# Rotational resonance: the exchange curve with zero-quantum damping

Spinning a sample at the magic angle makes the dipolar coupling between two nuclei oscillate about zero. When the difference of their resonance frequencies matches a harmonic of this oscillation, the coupling exchanges their longitudinal polarisations. This is rotational resonance. The exchange curve depends on the coupling, and through it on the distance between the nuclei.

## The spin pair

Take two spin-1/2 nuclei of one isotope, with gyromagnetic ratio $\gamma$, a fixed distance $a$ apart in a strong static field. Hamiltonians are divided by $\hbar$ and written in the frame rotating at the spectrometer reference frequency. The isotropic chemical shifts give angular frequency offsets $\Omega_1$ and $\Omega_2$, with difference $\Delta=\Omega_1-\Omega_2>0$ and mean $\bar\Omega$. Shift anisotropy and scalar coupling are set to zero. Keeping the part of the dipolar coupling that commutes with $I_{1z}+I_{2z}$ gives

$$H=\Omega_1I_{1z}+\Omega_2I_{2z}+d(t)\left[2I_{1z}I_{2z}-\tfrac12\left(I_1^+I_2^-+I_1^-I_2^+\right)\right],$$

$$d(t)=b\,\frac{3\cos^2\theta-1}{2},\qquad b=-\frac{\mu_0\gamma^2\hbar}{4\pi a^3}.$$

Here $\theta$ is the angle between the internuclear vector and the field.

The rotor turns at angular frequency $\omega_r$ about an axis tilted from the field by the magic angle $\theta_m$, with $\cos^2\theta_m=1/3$. The internuclear vector makes an angle $\beta$ with this axis and has azimuth $\varphi=\omega_rt+\varphi_0$, so that

$$\cos\theta=\cos\theta_m\cos\beta+\sin\theta_m\sin\beta\cos\varphi .$$

On substitution the constant terms cancel, leaving

$$d(t)=b\left[\frac{\sin2\beta}{\sqrt2}\cos\varphi+\frac{\sin^2\beta}{2}\cos2\varphi\right]=\sum_{m=\pm1,\pm2}d_m e^{im\omega_rt},$$

$$d_1=\frac{b\sin2\beta}{2\sqrt2}\,e^{i\varphi_0},\qquad d_2=\frac{b\sin^2\beta}{4}\,e^{2i\varphi_0},\qquad d_{-m}=d_m^* . \tag{1}$$

The outer states $|{\uparrow\uparrow}\rangle$ and $|{\downarrow\downarrow}\rangle$ are eigenstates of $H$, with eigenvalues $\pm\bar\Omega+d(t)/2$. The states $|A\rangle=|{\uparrow\downarrow}\rangle$ and $|B\rangle=|{\downarrow\uparrow}\rangle$ span the **zero-quantum subspace**, in which the total $z$ component of spin is zero. There the operators

$$S_z=\tfrac12(I_{1z}-I_{2z}),\qquad S^\pm=S_x\pm iS_y=I_1^\pm I_2^\mp$$

act as those of a single spin 1/2. Apart from a term $-d(t)/2$, which gives both states the same periodic phase, the Hamiltonian in this subspace is

$$H_{\rm ZQ}=\Delta\,S_z-d(t)\,S_x . \tag{2}$$

Zero-quantum coherence is the density matrix element between $|A\rangle$ and $|B\rangle$. Its decay rate in the absence of coupling is $r=1/T_2^{\rm ZQ}$.

## The result

Let $\Delta=n\omega_r$ with $n=1$ or $2$, and let $|b|$ and $r$ be small compared with $\omega_r$. The pair starts with a population difference between $|A\rangle$ and $|B\rangle$ and no zero-quantum coherence. Define $z(t)$ as $\langle I_{1z}-I_{2z}\rangle$ divided by its initial value, which is 1 for the state $|A\rangle$.

Without damping, the pair nutates in the zero-quantum subspace at $w=|d_n|$, and each spectral line splits by $w$. With damping,

$$z(t)=e^{-rt/2}\left[\cosh\frac{Rt}{2}+\frac rR\sinh\frac{Rt}{2}\right],\qquad R^2=r^2-4w^2 . \tag{3}$$

## Route 1: average Hamiltonian and Bloch equations

**Remove the shifts.** Transform to the frame defined by $\exp[-i(\Omega_1I_{1z}+\Omega_2I_{2z})t]$, which acts in the subspace as $\exp(-i\Delta tS_z)$. The first term of (2) drops out, and $S^\pm$ acquire the factors $e^{\pm i\Delta t}$. At resonance,

$$\tilde H=-\tfrac12d(t)\left(S^+e^{in\omega_rt}+S^-e^{-in\omega_rt}\right).$$

**Average over a rotor period.** For $|b|\ll\omega_r$, first-order average Hamiltonian theory replaces $\tilde H$ by its mean. The mean selects $m=-n$ in the first term and $m=n$ in the second. Writing $-d_n=we^{i\psi}$,

$$\bar H=-\tfrac12\left(d_n^*S^++d_nS^-\right)=w\left(S_x\cos\psi+S_y\sin\psi\right).$$

Turning the transverse axes through $\psi$ leaves $S_z$ unchanged and gives $\bar H=wS_x$. This is a nutation at $w=|d_n|$.

**Read off the splitting.** The eigenvalues of $\bar H$ are $\pm w/2$, and each eigenstate contains $|A\rangle$ and $|B\rangle$ with equal weight. The outer states have zero mean energy in this frame, because $d(t)$ averages to zero. A transition of spin $j$ joins an outer state to a zero-quantum state, so its frequency in this frame is $\pm w/2$. Undoing the transformation puts the lines at $\Omega_j\pm w/2$.

**Add damping.** Assume that the density matrix $\rho$ in the subspace loses its off-diagonal elements at the constant rate $r$, while relaxation leaves its populations unchanged. The term $-r[S_z,[S_z,\rho]]$ does this. It is unchanged by rotations about $z$, so for $r\ll\omega_r$ the averaged equation is

$$\dot\rho=-i[wS_x,\rho]-r[S_z,[S_z,\rho]] .$$

Let $x$, $y$ and $z$ be the expectation values of $S_x$, $S_y$ and $S_z$, each divided by $\langle S_z\rangle$ at $t=0$. The commutator $[S_x,S_y]=iS_z$ and its cyclic partners give the Bloch equations

$$\dot x=-rx,\qquad \dot y=-wz-ry,\qquad \dot z=wy .$$

**Solve.** Differentiating the last equation and eliminating $y$ gives

$$\ddot z+r\dot z+w^2z=0,\qquad z(0)=1,\quad\dot z(0)=0 . \tag{4}$$

The trial solution $e^{\lambda t}$ requires $\lambda_\pm=(-r\pm R)/2$. The combination that meets both initial conditions is

$$z=\frac{\lambda_+e^{\lambda_-t}-\lambda_-e^{\lambda_+t}}{R}=e^{-rt/2}\,\frac{(R+r)e^{Rt/2}+(R-r)e^{-Rt/2}}{2R}.$$

Collecting the exponentials into hyperbolic functions gives (3).

## Route 2: Floquet states and random phase jumps

**Expand in rotor harmonics.** Since (2) is periodic, Floquet's theorem gives solutions of the form

$$|\Psi(t)\rangle=e^{-i\varepsilon t}\sum_k\left(u_k|A\rangle+v_k|B\rangle\right)e^{ik\omega_rt},$$

where $k$ runs over the integers and $\varepsilon$ is called the quasi-energy. Matching harmonics in the Schrödinger equation yields a time-independent eigenvalue problem:

$$\begin{aligned}\varepsilon u_k&=\left(k\omega_r+\tfrac12\Delta\right)u_k-\tfrac12\sum_md_mv_{k-m},\\ \varepsilon v_k&=\left(k\omega_r-\tfrac12\Delta\right)v_k-\tfrac12\sum_md_mu_{k-m}.\end{aligned} \tag{5}$$

**Lift the degeneracy.** At $\Delta=n\omega_r$, the amplitudes $u_0$ and $v_n$ share the diagonal value $\Delta/2$. Every other diagonal value lies at least $\omega_r$ away. For $|b|\ll\omega_r$, first-order degenerate perturbation theory reduces (5) to

$$\begin{pmatrix}\Delta/2&-d_n^*/2\\-d_n/2&\Delta/2\end{pmatrix}\begin{pmatrix}u_0\\v_n\end{pmatrix}=\varepsilon\begin{pmatrix}u_0\\v_n\end{pmatrix}.$$

With $-d_n=we^{i\psi}$, the solutions are

$$\varepsilon_\pm=\frac{\Delta\pm w}{2},\qquad|\Psi_\pm(t)\rangle=\frac{e^{-i\varepsilon_\pm t}}{\sqrt2}\left(|A\rangle\pm e^{i(\psi+n\omega_rt)}|B\rangle\right).$$

The $|A\rangle$ components oscillate at $(\Delta\pm w)/2$ and the $|B\rangle$ components at $(-\Delta\pm w)/2$. The outer states have quasi-energies $\pm\bar\Omega$. Taking differences puts the lines at $\Omega_1\pm w/2$ and $\Omega_2\pm w/2$.

**Propagate the populations.** A pair in $|A\rangle$ at time $t_0$ remains there after an interval $\tau$ with amplitude

$$\sum_\pm\langle A|\Psi_\pm(t_0+\tau)\rangle\langle\Psi_\pm(t_0)|A\rangle=e^{-i\Delta\tau/2}\cos\frac{w\tau}{2}.$$

The population difference is then $\cos^2(w\tau/2)-\sin^2(w\tau/2)=\cos w\tau$. A start in $|B\rangle$ gives the opposite sign. Thus any state without coherence has its population difference multiplied by $\cos w\tau$, whatever the rotor phase at $t_0$.

**Interrupt the motion.** Assume that the surroundings apply instantaneous rotations $e^{-i\chi S_z}$ at the times of a Poisson process of rate $r$. The angles $\chi$ are independent and uniform between $0$ and $2\pi$. Averaged over $\chi$, one jump erases the coherence and preserves the populations. The probability of no jump during a time $t$ is $e^{-rt}$, which identifies $r$ with $1/T_2^{\rm ZQ}$.

Sort the pairs by the time of their first jump. Those with no jump up to $t$ contribute $e^{-rt}\cos wt$. For the others, the first jump falls between $s$ and $s+ds$ with probability $re^{-rs}ds$. It leaves a state without coherence and with difference $\cos ws$, from which the process starts afresh. This gives the renewal equation

$$z(t)=e^{-rt}\cos wt+r\int_0^te^{-rs}\cos(ws)\,z(t-s)\,ds . \tag{6}$$

**Transform and invert.** Let $Z(p)=\int_0^\infty e^{-pt}z(t)\,dt$. The Laplace transform of $e^{-rt}\cos wt$ is

$$f(p)=\frac{p+r}{(p+r)^2+w^2}.$$

The convolution theorem turns (6) into $Z=f+rfZ$, so

$$Z(p)=\frac{f}{1-rf}=\frac{p+r}{p^2+rp+w^2}.$$

The poles lie at $p_\pm=(-r\pm R)/2$. Summing the residues of $Z(p)e^{pt}$ gives

$$z(t)=\frac{(p_++r)e^{p_+t}-(p_-+r)e^{p_-t}}{R}.$$

Since $p_\pm+r=(r\pm R)/2$, this is again (3).

## What each route assumes

Both routes take an isolated, rigid pair in high field, with no shift anisotropy or scalar coupling. Both require steady spinning at the magic angle, $\Delta=n\omega_r$, no initial zero-quantum coherence and no longitudinal relaxation. Equation (3) refers to a single angle $\beta$, and the line positions refer to the undamped Hamiltonian.

| Ingredient | Route 1 | Route 2 |
|---|---|---|
| Use of $\lvert b\rvert\ll\omega_r$ | The Hamiltonian is replaced by its mean over a rotor period | One degenerate pair of Floquet amplitudes is kept |
| Origin of damping | A constant decay rate of the coherence is postulated | Independent, instantaneous jumps randomise the phase |
| Use of $r\ll\omega_r$ | Damping changes the state little within a rotor period | The mean interval between jumps spans many rotor periods |
| Ensemble average | Contained in the density matrix | Taken over jump times and angles |

The two damping models agree for a reason. An averaged jump replaces $\rho$ by its diagonal part $\rho_{\rm d}$, so jumps at rate $r$ add $r(\rho_{\rm d}-\rho)$ to $\dot\rho$. For a two-level system this equals $-r[S_z,[S_z,\rho]]$. The exchange curve therefore cannot distinguish continuous dephasing from these jumps.

## Reading the curve

For $r>2w$, both exponents are real and negative. The slower decay rate is $(r-R)/2$, which approaches $w^2/r$ for $w\ll r$, so stronger damping slows the exchange. At $r=2w$, the limit $R\to0$ gives $z=(1+wt)e^{-wt}$.

For $r<2w$, put $R=iW$ with $W=\sqrt{4w^2-r^2}$:

$$z(t)=e^{-rt/2}\left[\cos\frac{Wt}{2}+\frac rW\sin\frac{Wt}{2}\right].$$

Its derivative is $-(2w^2/W)e^{-rt/2}\sin(Wt/2)$. The first minimum therefore lies at $t_{\min}=2\pi/W$, where $z_{\min}=-e^{-\pi r/W}$. The position and depth of this minimum determine both rates:

$$r=-\frac{2\ln|z_{\min}|}{t_{\min}},\qquad w^2=\frac{\pi^2}{t_{\min}^2}+\frac{r^2}{4}.$$

For a powder with isotropic orientations and a common $r$, the curve is $\bar z=\int_0^{\pi/2}z\sin\beta\,d\beta$. Equation (4) gives $\ddot z(0)=-w^2$, and by (1) the powder mean of $w^2$ at $n=1$ is $b^2/15$. Hence

$$\bar z=1-\frac{b^2t^2}{30}+O(t^3).$$

The initial curvature is independent of $r$ and fixes $|b|$, and so the distance $a$.

## Example: a labelled ligand on an oxide

Consider a model $^{13}\mathrm C_2$ acetate-type ligand, rigidly bound to an oxide surface. Its assumed parameters are a coupling $|b|/2\pi$ of 2 kHz, a shift difference $\Delta/2\pi$ of 16 kHz and a $T_2^{\rm ZQ}$ of 2 ms. The $n=1$ resonance requires spinning at 16 kHz, where $|b|/\omega_r$ is 0.125 and $r/\omega_r$ is 0.0050.

At $\beta=\pi/4$, equation (1) gives a nutation frequency and line splitting $w/2\pi$ of 707.1 Hz. Diagonalising (5) numerically, with all four dipolar harmonics and $|k|\le6$, gives a quasi-energy gap of 707.0 Hz.

This orientation oscillates because $T_2^{\rm ZQ}$ exceeds $1/(2w)$, which is 0.113 ms. Its first minimum falls at 0.708 ms, where $z$ is -0.838. The table gives the model's curves.

The damped oscillation at $\beta=\pi/4$ keeps almost the undamped period while its amplitude falls as $e^{-rt/2}$, and the powder curve has a much shallower first minimum because orientations with different $w$ fall out of step. The three curves are plotted against time at the $n=1$ resonance, with $|b|/2\pi$ fixed at 2 kHz and, for the two damped ones, $T_2^{\rm ZQ}$ at 2 ms. The vertical line marks $t_{\min}$ for the damped single orientation.

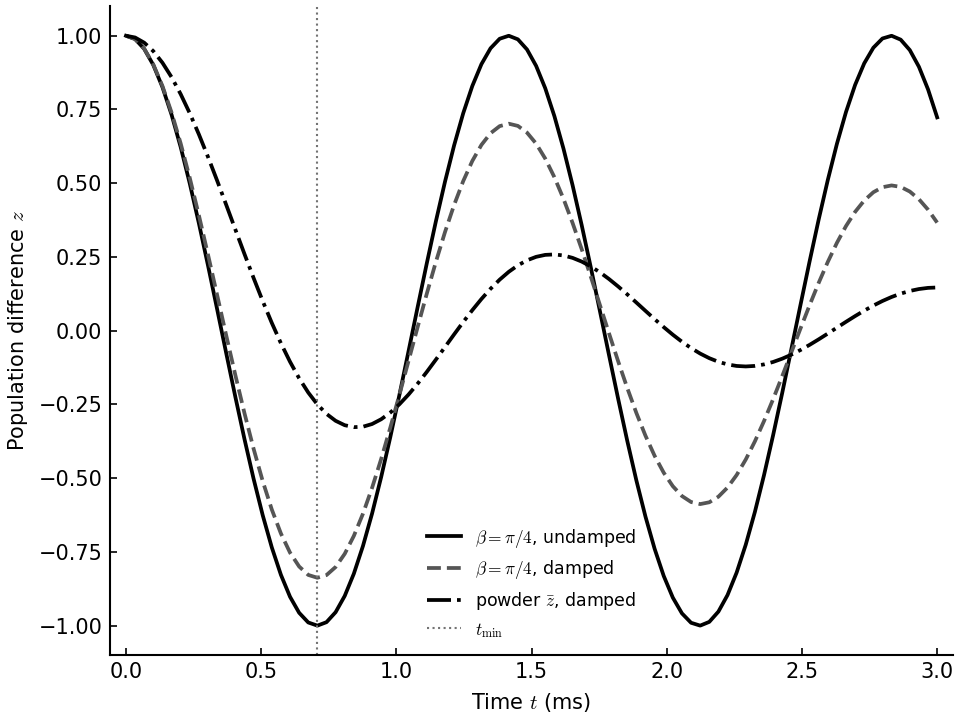

| Time (ms) | $z$ at $\beta=\pi/4$, undamped | $z$ at $\beta=\pi/4$, damped | Powder $\bar z$, damped |
|---|---|---|---|
| 0.25 | 0.444 | 0.466 | 0.708 |
| 0.5 | -0.606 | -0.492 | 0.113 |
| 0.75 | -0.982 | -0.823 | -0.289 |
| 1.5 | 0.928 | 0.655 | 0.245 |
| 3 | 0.723 | 0.366 | 0.146 |